Why does hydrogen coverage drop out of the germanium fraction in SiH₄/GeH₄ deposition?

I am modelling CVD of amorphous Si₁₋ₓGeₓ at 400 °C, with 20 Pa of silane and 2 Pa of germane at the wafer. I would like to use x/(1−x) = m·p(GeH₄)/p(SiH₄). But adsorbed hydrogen blocks sites, so shouldn't its coverage appear somewhere? What is m, how does x scale with gas ratio, total pressure and temperature, and may I put the ratio of the feed flows in place of the pressure ratio?

Answer

Blocking slows both hydrides by the same factor, so at given surface pressures it changes the growth rate and leaves x unchanged. It comes back when you work from feed flows, because it controls how much of each gas is used up.

Premises

Subscripts S and G denote silane and germane, M is the molecular mass, and θ is the fraction of surface sites that are free.

1. The gas is ideal and Maxwellian at the wafer temperature T. The partial pressures p_S and p_G are those at the surface.

2. Both hydrides adsorb irreversibly on the same sites, and each needs two free ones. Sites are occupied at random, so a collision reacts with probability sθ². The reactive sticking coefficients s_S and s_G are independent of coverage and film composition.

3. Growth is steady, and every adsorbed Si or Ge atom is incorporated.

4. All four H atoms of each adsorbed molecule pass through the sites and leave as H₂, which does not readsorb. The H₂ flux is ν(1−θ)², where ν may depend on T and x.

Dimensional analysis

The dimensional quantities are p_S, p_G, M_S, M_G, k_BT and ν. Six quantities in three independent dimensions give three groups, in addition to the pure numbers s_S and s_G. Averaging the normal velocity of the approaching molecules over the Maxwell distribution gives the impingement flux

Γ = p/√(2πMk_BT).

The groups can therefore be chosen as R = p_G/p_S, M_S/M_G and Γ_S/ν. The last is proportional to pressure, so dimensions allow x to depend on total pressure. It is the kinetics that removes this dependence.

The odds-ratio law

The atoms incorporated per unit area and time are

r_S = s_S Γ_S θ²,  r_G = s_G Γ_G θ².

By premise 3, x = r_G/(r_S + r_G), so the odds x/(1−x) equal r_G/r_S. Both θ² and k_BT cancel:

x/(1−x) = mR,  m = (s_G/s_S)·√(M_S/M_G).

Premise 4 was not used, and any site factor shared by both gases would cancel in the same way. If germane instead needed one site and silane two, the odds would be mR/θ.

Take M_S = 32.12 amu and M_G = 76.66 amu, so that the mass factor is 0.647. I assume model values s_S = 0.0001 and s_G = 0.001 at T = 673.15 K; all results below belong to this model. Then m = 6.47 and, with R = 0.10, x = 0.393.

Small and large gas ratio

The parameters m and R enter through their product u = mR, with x = u/(1+u). Expanding the geometric series gives

u ≪ 1:  x = u − u² + …
u ≫ 1:  1 − x = 1/u − 1/u² + …

The crossover is u = 1, where x = 1/2 and R = 1/m = 0.154. The linear law x ≈ u overshoots by the relative amount (u−x)/x = u. Keeping that error below 10% requires R < 0.0154; at your conditions it is 65%.

The sensitivity is dx/d ln R = x(1−x), which peaks at 1/4 at the crossover and is 0.239 here.

In terms of the germane fraction of the hydrides, y = R/(1+R),

x = my/[1 + (m−1)y].

For m near 1 this gives x − y ≈ (m−1)y(1−y). For m > 1 the enrichment x − y is greatest where dx/dy = m/[1 + (m−1)y]² equals 1. That is at y = 1/(1+√m) = 0.282, where x − y = (√m−1)/(√m+1) = 0.436.

Low and high total pressure

Let A = s_SΓ_S + s_GΓ_G be the deposition flux on a bare surface. Hydrogen atoms arrive and leave at equal rates:

4Aθ² = 2ν(1−θ)².

With λ = A/(ν/2), the free fraction and the total deposition flux r = Aθ² are

θ = 1/(1+√λ),  r = (ν/2)·λ/(1+√λ)².

The limits are

λ ≪ 1:  r = A(1 − 2√λ + …), limited by adsorption,
λ ≫ 1:  r = (ν/2)(1 − 2/√λ + …), limited by H₂ desorption.

The asymptotes cross at λ = 1, where half the sites are free and r is a quarter of either asymptote. At fixed R and T, x and hence ν are fixed, so λ is proportional to p = p_S + p_G. Differentiation gives the apparent reaction order:

d ln r/d ln p = 1 − √λ/(1+√λ) = θ.

Assume ν = 5 × 10¹⁴ cm⁻² s⁻¹ at this composition and an atomic density N = 5 × 10²² cm⁻³. Then λ = 23.6, θ = 0.171, and the film grows at r/N = 2.06 nm/min. The crossover lies at p = 0.932 Pa. Doubling both pressures raises the rate by 11% and leaves x at 0.393.

Low and high temperature

Let each sticking coefficient be a constant times exp(−E/k_BT), with ΔE = E_S − E_G > 0. Then

m = m∞·exp(ε),  ε = ΔE/(k_BT),

where m∞ contains the prefactors and the mass factor. At fixed R,

ε ≪ 1:  m = m∞(1 + ε + …),
ε → ∞:  1 − x = q − q² + …, with q = exp(−ε)/(m∞R).

The film crosses from Si-rich to Ge-rich on cooling through ε = −ln(m∞R), a positive value provided m∞R < 1. Since d ln u/dT = −ε/T,

dx/dT = −x(1−x)·ε/T.

An assumed ΔE = 0.1 eV gives ε = 1.72 and m∞ = 1.15. The germanium fraction falls by 6.11 × 10⁻⁴ per kelvin at your temperature, and the model reaches x = 1/2 at 538 K.

Weak and strong depletion

Take a well-mixed, isothermal reactor with coated area Σ and outgoing volume flow Q, measured at reactor conditions. Each hydride is fed at F molecules per unit time and has number density n = p/(k_BT), with p now its partial pressure. Silane is consumed at Σwn_S, where

w = s_S θ²·√(k_BT/(2πM_S)),

and germane at Σmwn_G. This introduces one more group, the Damköhler number D = Σw/Q. The balances are

F_S = Qn_S(1 + D),  F_G = Qn_G(1 + mD).

Dividing them and writing R₀ = F_G/F_S gives

x/(1−x) = m_eff·R₀,  m_eff = m(1+D)/(1+mD).

The limits are

D → 0:  m_eff = m[1 − (m−1)D + …],
D → ∞:  m_eff = 1 + (m−1)/(mD) + …

In the second limit both gases are used up and the film takes the composition of the feed. The geometric midpoint m_eff = √m lies at D = 1/√m = 0.393. The relative shortfall is 1 − m_eff/m = (m−1)D/(1+mD), and it reaches 10% already at D = 0.0207.

Assume Σ = 5 m² and Q = 0.05 m³/s. Your surface pressures then give D = 0.0485 and m_eff = 5.17. The fractions consumed are D/(1+D) = 4.63% for silane and mD/(1+mD) = 23.9% for germane. To hold R = 0.10 at the wafer you must feed R₀ = 0.125. Inserting that feed ratio into the law with m in place of m_eff would predict x = 0.448 instead of 0.393.

The feed ratio can thus replace the pressure ratio when |m−1|D/(1+mD) ≪ 1. Otherwise use m_eff, which depends on hydrogen coverage through D ∝ θ².

The germanium fraction x is plotted against the feed ratio R₀ for m = 6.47, with D held fixed along each curve. The curve for D → 0 is the odds-ratio law in the surface pressures; depletion shifts it to larger R₀ without changing its shape, until for D → ∞ the film has the composition of the feed. At the example's D = 0.0485, reaching x = 0.393 takes R₀ = 0.125 instead of 0.10.

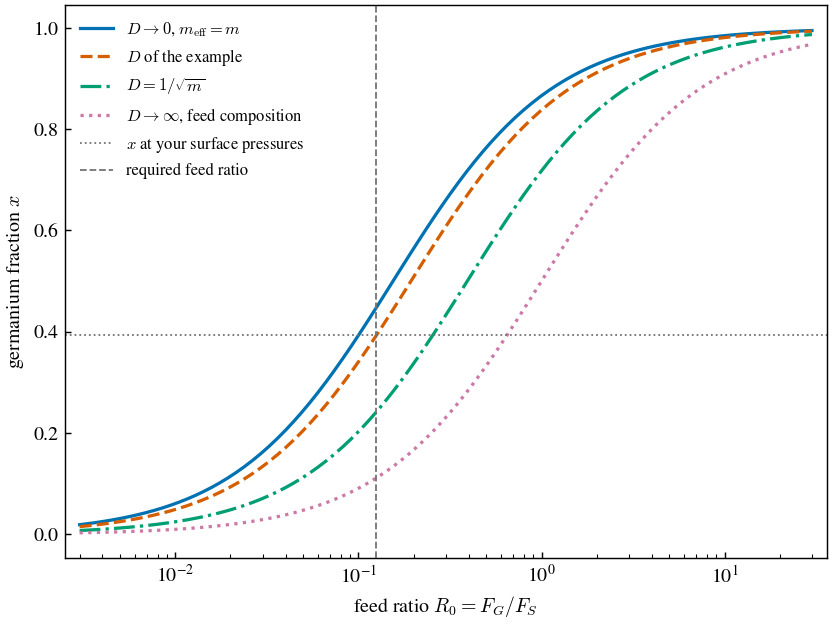

